# Transient of a deep level that emits to both bands: limits and scaling

## Model and sign convention

A level of density $N_t$ lies in the depletion layer of an n-type semiconductor. Its occupancy $f=n_t/N_t$ is the fraction of centres that hold an electron. The premises are:

- Free carriers are absent from the layer, so capture is zero.
- Emission is thermal, at constant temperature during the transient.
- A filling pulse leaves $f(0)=1$.

Electron emission at rate $e_n$ sends an electron from a filled centre to the conduction band. Hole emission at rate $e_p$ sends a hole from an empty centre to the valence band, which fills the centre with an electron. Hence

$$\frac{df}{dt}=-e_n f+e_p(1-f).$$

With $\lambda=e_n+e_p$ this reads $df/dt=e_p-\lambda f$, and its solution is

$$f(t)=w+(1-w)e^{-\lambda t},\qquad w=\frac{e_p}{\lambda},\qquad 1-w=\frac{e_n}{\lambda}.$$

The level relaxes at the sum of the rates, with density amplitude $N_te_n/\lambda$, and keeps the steady occupancy $w$.

## Dimensional analysis

The five quantities $n_t,N_t,e_n,e_p,t$ contain two independent dimensions, density and time. Three dimensionless groups remain: $f$, $\tau=e_nt$ and $r=e_p/e_n$. The solution becomes

$$f(\tau,r)=\frac{r+e^{-(1+r)\tau}}{1+r}.$$

The density $N_t$ sets the scale of $n_t$, one rate sets the time scale, and $r$ sets the amplitude.

## Small and large rate ratio

For $r\ll1$, electron emission dominates:

$$\lambda=e_n(1+r),\qquad 1-w=1-r+O(r^2),\qquad w=r+O(r^2).$$

For $r\gg1$, hole emission dominates:

$$\lambda=e_p\left(1+\frac1r\right),\qquad 1-w=\frac1r-\frac1{r^2}+O(r^{-3}).$$

The transient then runs at nearly $e_p$, while its amplitude falls as $e_n/e_p$. The crossover is $r=1$, where $\lambda=2e_n$ and the amplitude is half of $N_t$.

If the transient is read as pure electron emission, $\lambda$ is taken for $e_n$ and the amplitude for $N_t$. The rate is then too large by the factor $1+r$, and the density too small by the same factor.

## Short and long times

Expansion about $t=0$ gives

$$f=1-e_nt+\tfrac12e_n\lambda t^2+O(t^3).$$

The initial slope contains $e_n$ alone; $e_p$ enters with the curvature. The quadratic term is smaller than the linear one by the factor $\lambda t/2$. The initial tangent reaches the steady value $w$ at $t=1/\lambda$, which marks the crossover to late times. There the distance from the steady state is $(1-w)e^{-\lambda t}$.

For $r\ll1$ and $r\tau\ll1$, the correction to one-band decay is

$$f=e^{-\tau}+r\left(1-e^{-\tau}-\tau e^{-\tau}\right)+O(r^2).$$

The term $r$ survives when $e^{-\tau}$ has decayed. For $r<1$ the decaying part equals the steady part when $e^{-\lambda t}=r$, so a second crossover lies at

$$t_w=\frac{\ln(1/r)}{\lambda}.$$

For $r>1$ the steady part is the larger one from the start.

## Level depth

Let $E_n$ be the depth below the conduction band and $E_p=E_g-E_n$ the height above the valence band. The rates are modelled as

$$e_n=B_nT^2e^{-E_n/k_BT},\qquad e_p=B_pT^2e^{-E_p/k_BT},$$

with constant $B_n$ and $B_p$ that include capture cross-sections and degeneracy factors. Setting $e_n=e_p$ gives the crossover depth

$$E_n^*=\frac{E_g}{2}+\frac{k_BT}{2}\ln\frac{B_n}{B_p}.$$

With $\delta=E_n-E_n^*$, the ratio is $r=e^{2\delta/k_BT}$. The product $e_ne_p$ does not depend on the level depth, so

$$\lambda=2s\cosh\frac{\delta}{k_BT},\qquad s=\sqrt{B_nB_p}\,T^2e^{-E_g/2k_BT}.$$

The regimes are:

- **Near the crossover,** $|\delta|\ll k_BT$: $\lambda=2s[1+\delta^2/2(k_BT)^2+\dots]$ and $1-w=\tfrac12-\delta/2k_BT+\dots$
- **Far from it,** $|\delta|\gg k_BT$: $\lambda=s\,e^{|\delta|/k_BT}(1+e^{-2|\delta|/k_BT})$.

At fixed $T$, $E_g$, $B_n$ and $B_p$, the relaxation rate has its minimum $2s$ at $E_n^*$. The range from $r=1/10$ to $r=10$ spans a depth interval $k_BT\ln10$.

## Temperature

Take $E_g$ and the level depth as independent of temperature, and let $\Delta=E_n-E_p$. Then

$$r=\frac{B_p}{B_n}e^{\Delta/k_BT}.$$

For $k_BT\gg|\Delta|$, $r=(B_p/B_n)(1+\Delta/k_BT+\dots)$, so the prefactors decide. As $T\to0$, the nearer band wins: for $\Delta>0$ the amplitude tends to $1/r$, with relative correction $-1/r$; for $\Delta<0$ it tends to $1-r$. If $\Delta$ and $\ln(B_n/B_p)$ have the same sign, the two rates are equal at

$$T^*=\frac{\Delta}{k_B\ln(B_n/B_p)}.$$

The local slope of an Arrhenius plot gives the rate-weighted energy

$$E_{\rm app}=-\frac{d\ln(\lambda/T^2)}{d(1/k_BT)}=\frac{e_nE_n+e_pE_p}{\lambda}=E_n-w\Delta.$$

It tends to $E_n-r\Delta$ for small $r$ and to $E_p+\Delta/r$ for large $r$.

## Trap density and capacitance

Let the level be negative when filled and neutral when empty. The depletion layer is one-sided, with uniform net donor density $N_d$ and uniform occupancy up to its edge; the level does not follow the test signal. At fixed band bending $\psi$ and permittivity $\varepsilon$, Poisson's equation gives $\psi=q(N_d-N_tf)W^2/2\varepsilon$. Since $C\propto1/W$, $C\propto\sqrt{N_d-N_tf}$.

Let $C_0$ be the capacitance with the level empty and $x=N_t/N_d<1$. The total rise is

$$S=\frac{C(\infty)-C(0)}{C_0}=\sqrt{1-xw}-\sqrt{1-x}.$$

For $x\ll1$,

$$S=\frac{x(1-w)}2\left[1+\frac{x(1+w)}4+O(x^2)\right].$$

As $x\to1$ at fixed $w<1$, $S=\sqrt{1-w}-\sqrt{1-x}+O(1-x)$. The two displayed terms have equal size at $x=w$, and the first dominates when $1-x\ll1-w$.

## Numbers for a near-midgap level in germanium

The temperature is 200 K. The model keeps the compiled room-temperature gap of 0.66 eV (300 K, Wing 2021) at all temperatures. It assumes $B_n=$ 4 × 10⁶ s⁻¹ K⁻² and $B_p=$ 10⁶ s⁻¹ K⁻². Three assumed depths show the regimes; the results belong to this model.

| $E_n$ (eV) | $e_n$ (s⁻¹) | $e_p$ (s⁻¹) | $r$ | $\lambda$ (s⁻¹) | amplitude$/N_t$ |
|---|---|---|---|---|---|
| 0.28 | 1.41 × 10⁴ | 10.6 | 7.55 × 10⁻⁴ | 1.41 × 10⁴ | 0.999 |
| 0.34 | 433 | 345 | 0.798 | 778 | 0.556 |
| 0.40 | 13.3 | 1.12 × 10⁴ | 843 | 1.12 × 10⁴ | 0.00118 |

The crossover depth is 0.3419 eV, and the interval from $r=1/10$ to $r=10$ is 39.7 meV wide. The minimum relaxation rate is 774 s⁻¹. For the shallowest of the three levels, the steady part equals the decaying part after 7.19 time constants $1/\lambda$.

The rates $\lambda$, $e_n$ and $e_p$ are plotted on a logarithmic scale against the level depth $E_n$, with $T=$ 200 K, $E_g=$ 0.66 eV, $B_n=$ 4 × 10⁶ s⁻¹ K⁻² and $B_p=$ 10⁶ s⁻¹ K⁻² held fixed. The relaxation rate follows $e_n$ for shallower levels and $e_p$ for deeper ones, and it has its minimum at the depth $E_n^*$ where the two emission rates cross.

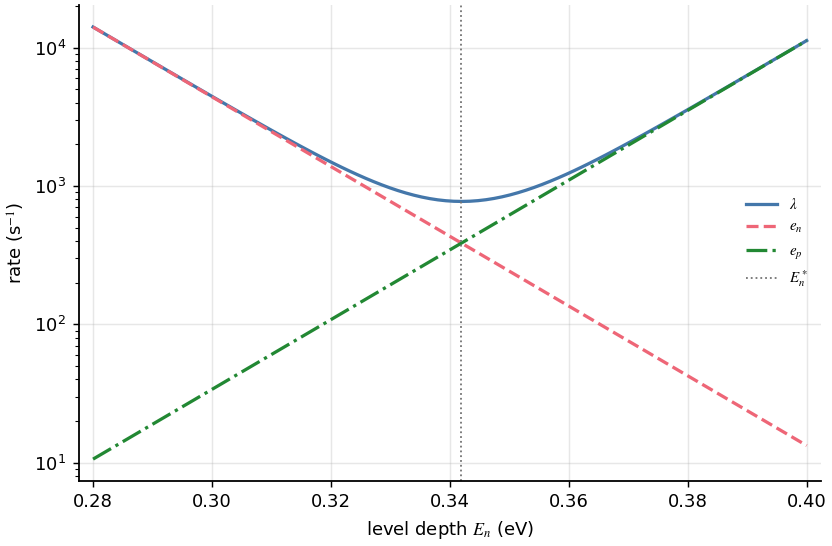

The middle level lies inside the crossover interval. Its time constant is 1.28 ms and its steady occupancy 0.444. Its rates are equal at $T^*=$ 167 K; above that temperature electron emission is the faster process. Its local Arrhenius energy at 200 K is 0.3311 eV.

A one-band reading of the middle level overstates $e_n$ by the factor 1.80. With $B_n$ known, the depth computed from that single rate is too small by $k_BT\ln(1+r)=$ 10.1 meV.

For assumed densities $N_d=$ 10¹⁵ cm⁻³ and $N_t=$ 10¹⁴ cm⁻³, the middle level gives $S=$ 0.0289. The linear term alone gives 0.0278, and with the leading correction the result is 0.0288.